# Why is the Hosoya index of a tree a product over its Hückel eigenvalues?

The Hosoya index $Z$ of a carbon skeleton counts the ways of choosing bonds so that no two of them share an atom, the empty choice included. The Hückel eigenvalues $x_j$ come from diagonalising a matrix. How does the counting definition lead to Fibonacci numbers for chains, to Lucas numbers for rings, and to $Z=\prod_{x_j>0}(1+x_j^2)$ for trees? At which step is the absence of rings needed, and how does the formula work out for the three isomers of pentane?

---

## Answer

The counts that make up $Z$ are, up to sign, the coefficients of a polynomial whose value at the imaginary unit has modulus $Z$. For a graph without rings this polynomial equals the characteristic polynomial, and factorising it gives the product.

### 1. Premises and conventions

Let $G$ be a finite graph with $n$ vertices, without loops or multiple edges. Vertices stand for carbon atoms and edges for bonded pairs of them. Hydrogen atoms are omitted, and every edge has weight 1. A *ring* is a closed path through three or more distinct vertices, a *forest* is a graph without rings, and a *tree* is a connected forest. The unbranched chain of $n$ vertices is written $P_n$, and the single ring of $n$ vertices $C_n$.

A *$k$-matching* is a set of $k$ edges no two of which share a vertex, and $m(G,k)$ is the number of such sets. The empty set counts, so $m(G,0)=1$, also for the graph with no vertices. A $k$-matching covers $2k$ vertices, so $m(G,k)=0$ for $k>n/2$, and we set $m(G,k)=0$ for $k<0$. The Hosoya index is

$$Z(G)=\sum_{k=0}^{\lfloor n/2\rfloor} m(G,k). \tag{1}$$

The adjacency matrix $A$ has $A_{rs}=1$ if $r$ and $s$ are joined by an edge and $A_{rs}=0$ otherwise. It is real and symmetric, so it has $n$ real eigenvalues $x_j$, counted with multiplicity. With $\mathbf 1$ the unit matrix, the characteristic polynomial is

$$\phi(G,x)=\det(x\mathbf 1-A)=\prod_{j=1}^{n}(x-x_j). \tag{2}$$

In the Hückel model take one orthonormal $p$ orbital per atom, a common Coulomb integral $\alpha_{\mathrm C}$, and a common resonance integral $\beta<0$ between bonded atoms, with zero between all others. Then $H=\alpha_{\mathrm C}\mathbf 1+\beta A$, the orbital energies are $E_j=\alpha_{\mathrm C}+x_j\beta$, and the positive $x_j$ belong to the bonding orbitals. The derivation below is a statement about $A$. It therefore also covers the skeleton of an alkane, for which the $x_j$ are read as eigenvalues of the graph and not as $\pi$ levels.

### 2. The edge recurrence

Choose an edge $e$ with ends $r$ and $s$. Let $G-e$ be the graph with this edge deleted and all vertices kept. Let $G-r-s$ be the graph with both ends deleted, together with every edge that touches them. The $k$-matchings of $G$ fall into two disjoint classes.

- Those that do not contain $e$ are the $k$-matchings of $G-e$.
- Those that contain $e$ have no other edge at $r$ or $s$, so removing $e$ leaves a $(k-1)$-matching of $G-r-s$. Conversely, adding $e$ to any $(k-1)$-matching of $G-r-s$ gives a $k$-matching of $G$. The correspondence is one to one.

Adding the sizes of the two classes gives

$$m(G,k)=m(G-e,k)+m(G-r-s,k-1).$$

Sum over all integers $k$. The shift from $k$ to $k-1$ leaves the last sum unchanged, so

$$\boxed{Z(G)=Z(G-e)+Z(G-r-s).} \tag{3}$$

If a graph consists of two parts $G_1$ and $G_2$ with no edge between them, a matching of the whole is an independent choice of one matching in each part. Hence

$$Z(G_1\cup G_2)=Z(G_1)\,Z(G_2). \tag{4}$$

An isolated vertex has $Z=1$, so by (4) it can be dropped without changing the index.

### 3. Chains and rings

Define the Fibonacci numbers by $F_0=0$, $F_1=1$ and $F_{n}=F_{n-1}+F_{n-2}$. The Lucas numbers $L_n$ obey the same recurrence with $L_0=2$ and $L_1=1$.

In a chain with $n\ge2$, take $e$ to be a terminal edge. Deleting $e$ leaves $P_{n-1}$ and an isolated vertex, while deleting its two ends leaves $P_{n-2}$. Equations (3) and (4) give

$$Z(P_n)=Z(P_{n-1})+Z(P_{n-2}).$$

The starting values are $Z(P_0)=1=F_1$ and $Z(P_1)=1=F_2$, so by induction

$$\boxed{Z(P_n)=F_{n+1}.} \tag{5}$$

In a ring with $n\ge3$, deleting any edge leaves $P_n$, and deleting its two ends leaves $P_{n-2}$. Therefore $Z(C_n)=F_{n+1}+F_{n-1}$. This sum obeys the Fibonacci recurrence because each of its terms does. At $n=1$ and $n=2$ it takes the values 1 and 3, which are $L_1$ and $L_2$. Two sequences with the same recurrence and the same two starting values coincide, so

$$\boxed{Z(C_n)=L_n\qquad(n\ge3).} \tag{6}$$

### 4. The index as a value of the matching polynomial

Define the matching polynomial by

$$\alpha(G,x)=\sum_{k=0}^{\lfloor n/2\rfloor}(-1)^k\,m(G,k)\,x^{n-2k}. \tag{7}$$

Put $x=i$, where $i^2=-1$. Since $i^{\,n-2k}=i^{\,n}(-1)^k$, the alternating sign cancels and every term has the same phase:

$$\alpha(G,i)=i^{\,n}\sum_k m(G,k)=i^{\,n}Z(G). \tag{8}$$

The index is positive and $|i^{\,n}|=1$, so

$$\boxed{Z(G)=|\alpha(G,i)|.} \tag{9}$$

No assumption about rings has been made, so (9) holds for every graph admitted in section 1.

### 5. For a forest the two polynomials coincide

Write $M=x\mathbf 1-A$ and use the Leibniz expansion over the permutations $\sigma$ of the vertices:

$$\phi(G,x)=\sum_\sigma \operatorname{sgn}(\sigma)\prod_{r=1}^{n}M_{r,\sigma(r)}.$$

Each permutation splits into disjoint cycles, and a cycle of length $\ell$ has sign $(-1)^{\ell-1}$. Each term of the sum is thus a product with one factor per cycle, and there are three cases.

- A fixed point $r$ contributes $M_{rr}=x$.
- An exchange of $r$ and $s$ contributes $-M_{rs}M_{sr}=-A_{rs}^2$. This is $-1$ if the two vertices are joined and 0 otherwise.
- A cycle $r_1\to r_2\to\dots\to r_\ell\to r_1$ with $\ell\ge3$ contributes $(-1)^{\ell-1}(-1)^{\ell}A_{r_1r_2}\cdots A_{r_\ell r_1}$. This is $-1$ if the vertices, in that order, form a ring of $G$, and 0 otherwise.

**The absence of rings enters here.** In a forest every factor of the third kind vanishes. The surviving permutations consist of $k$ exchanges along disjoint edges and $n-2k$ fixed points, so they correspond one to one to the $k$-matchings. Each contributes $(-1)^kx^{n-2k}$, and their sum is (7):

$$\phi(G,x)=\alpha(G,x)\qquad\text{for a forest.} \tag{10}$$

### 6. The spectral form

All powers of $x$ in (7) have the parity of $n$. By (10), a forest therefore satisfies $\phi(G,-x)=(-1)^n\phi(G,x)$, and its nonzero eigenvalues come in pairs $\pm x_j$ of equal multiplicity. Label the positive ones $x_1,\dots,x_p$, repeating each according to its multiplicity. The remaining $n-2p$ eigenvalues are zero, and (2) becomes

$$\phi(G,x)=x^{\,n-2p}\prod_{j=1}^{p}\left(x^2-x_j^2\right).$$

At $x=i$ each bracket equals $-(1+x_j^2)$. The resulting factor $(-1)^p$ combines with $i^{\,n-2p}$ to give $i^{\,n}$:

$$\phi(G,i)=i^{\,n}\prod_{j=1}^{p}\left(1+x_j^2\right). \tag{11}$$

By (8) and (10) the left side is also $i^{\,n}Z(G)$. Cancelling $i^{\,n}$ gives the result for every forest with unit edge weights, and in particular for every such tree:

$$\boxed{Z(G)=\prod_{x_j>0}\left(1+x_j^2\right).} \tag{12}$$

An empty product is taken as 1. In the product over the whole spectrum each factor of (12) occurs twice and each zero eigenvalue contributes 1, so an equivalent form is $Z(G)^2=\det(\mathbf 1+A^2)$.

### 7. Consequences for chains and rings

For a chain, the eigenvalue equation reads $c_{r-1}+c_{r+1}=xc_r$ with $c_0=c_{n+1}=0$. The choice $c_r=\sin r\theta$ solves it with $x=2\cos\theta$, and the end condition gives $\theta=j\pi/(n+1)$ for $j=1,\dots,n$. These $n$ distinct eigenvalues are positive for $j\le\lfloor n/2\rfloor$, so (5) and (12) yield

$$F_{n+1}=\prod_{j=1}^{\lfloor n/2\rfloor}\left(1+4\cos^2\frac{j\pi}{n+1}\right).$$

For the ring $C_n$, two further permutations survive in section 5, namely the cycles that run round the ring in the two directions. Each contributes $-1$, so

$$\phi(C_n,x)=\alpha(C_n,x)-2.$$

For even $n$ this polynomial is even in $x$, so the eigenvalues are still paired and (11) still holds. Combining it with (6) and (8) gives

$$\prod_{x_j>0}\left(1+x_j^2\right)=L_n-2(-1)^{n/2}\qquad(n\text{ even},\ n\ge4).$$

The product differs from $Z(C_n)=L_n$ by 2, which shows that the forest premise of (12) cannot be dropped.

### 8. Numerical illustration: the three pentanes

Each pentane skeleton is a tree with five vertices and four edges, so $m(G,0)=1$ and $m(G,1)=4$. Three disjoint edges would need six vertices, so the sum (1) stops at $m_2\equiv m(G,2)$.

Four edges form six pairs. A vertex of degree $d_r$, meaning one at which $d_r$ edges meet, is shared by $\binom{d_r}{2}$ of these pairs, and no pair shares two vertices. Hence

$$m_2=6-\sum_r\binom{d_r}{2},\qquad Z=1+4+m_2.$$

| Isomer | Vertex degrees | $m_2$ | $Z$ by counting |
|---|---|---|---|
| *n*-pentane | 1, 2, 2, 2, 1 | $6-3=3$ | 8 |
| 2-methylbutane | 1, 3, 2, 1, 1 | $6-4=2$ | 7 |
| 2,2-dimethylpropane | 4, 1, 1, 1, 1 | $6-6=0$ | 5 |

The recurrence reproduces these counts. For *n*-pentane, (5) gives $F_6$. For 2-methylbutane, cutting the bond from the branch carbon to a methyl group gives $Z(P_4)+Z(P_1)Z(P_2)=5+2$. For 2,2-dimethylpropane, each of four successive cuts adds 1, because deleting the centre leaves isolated vertices, and the final edgeless graph contributes another 1.

By (10) the characteristic polynomial of each isomer is

$$\phi(G,x)=x\left(x^4-4x^2+m_2\right),$$

whose roots are $x=0$ and the solutions of $x^2=2\pm\sqrt{4-m_2}$. For 2,2-dimethylpropane the lower sign gives zero, which leaves a single positive eigenvalue.

| Isomer | Positive $x_j$ | Factors $1+x_j^2$ | Product |
|---|---|---|---|
| *n*-pentane | 1.732, 1.000 | 4.000, 2.000 | 8.000 |
| 2-methylbutane | 1.848, 0.765 | 4.414, 1.586 | 7.000 |
| 2,2-dimethylpropane | 2.000 | 5.000 | 5.000 |

In each row the product is $\left(3+\sqrt{4-m_2}\right)\left(3-\sqrt{4-m_2}\right)=5+m_2$. The spectrum and the direct count thus give the same Hosoya indices: 8 for *n*-pentane, 7 for 2-methylbutane and 5 for 2,2-dimethylpropane.

How can one polynomial carry both the spectrum and the count? The plot shows $\phi(G,x)/x=x^4-4x^2+m_2$ against $x^2$ for the three isomers: each parabola has its positive zeros at the squared eigenvalues $x_j^2$, and its height at $x^2=-1$, that is at $x=i$, is the Hosoya index. Branching reduces $m_2$ and shifts the parabola down, which moves its zeros apart and lowers that height from 8 to 7 and then to 5.

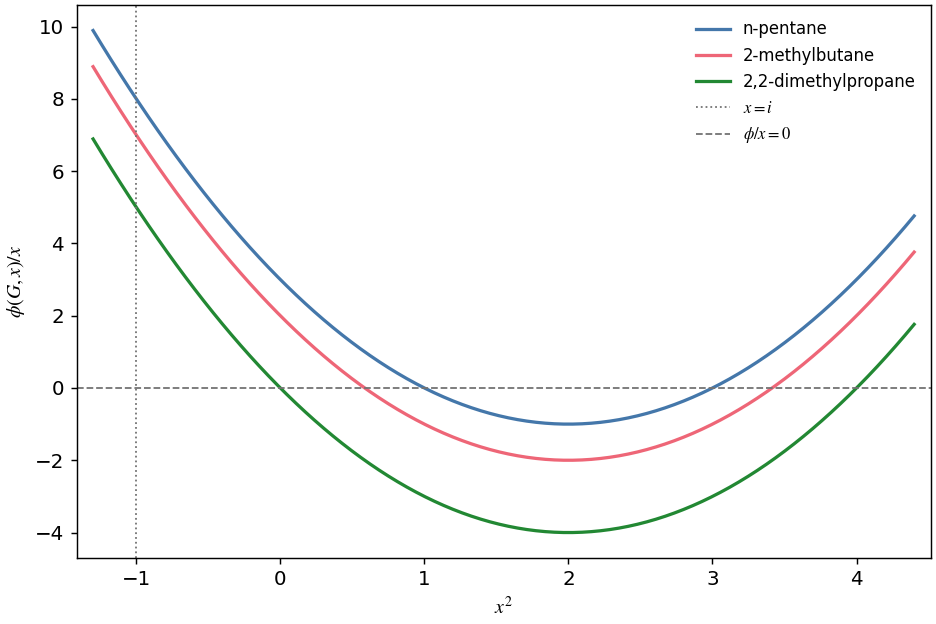

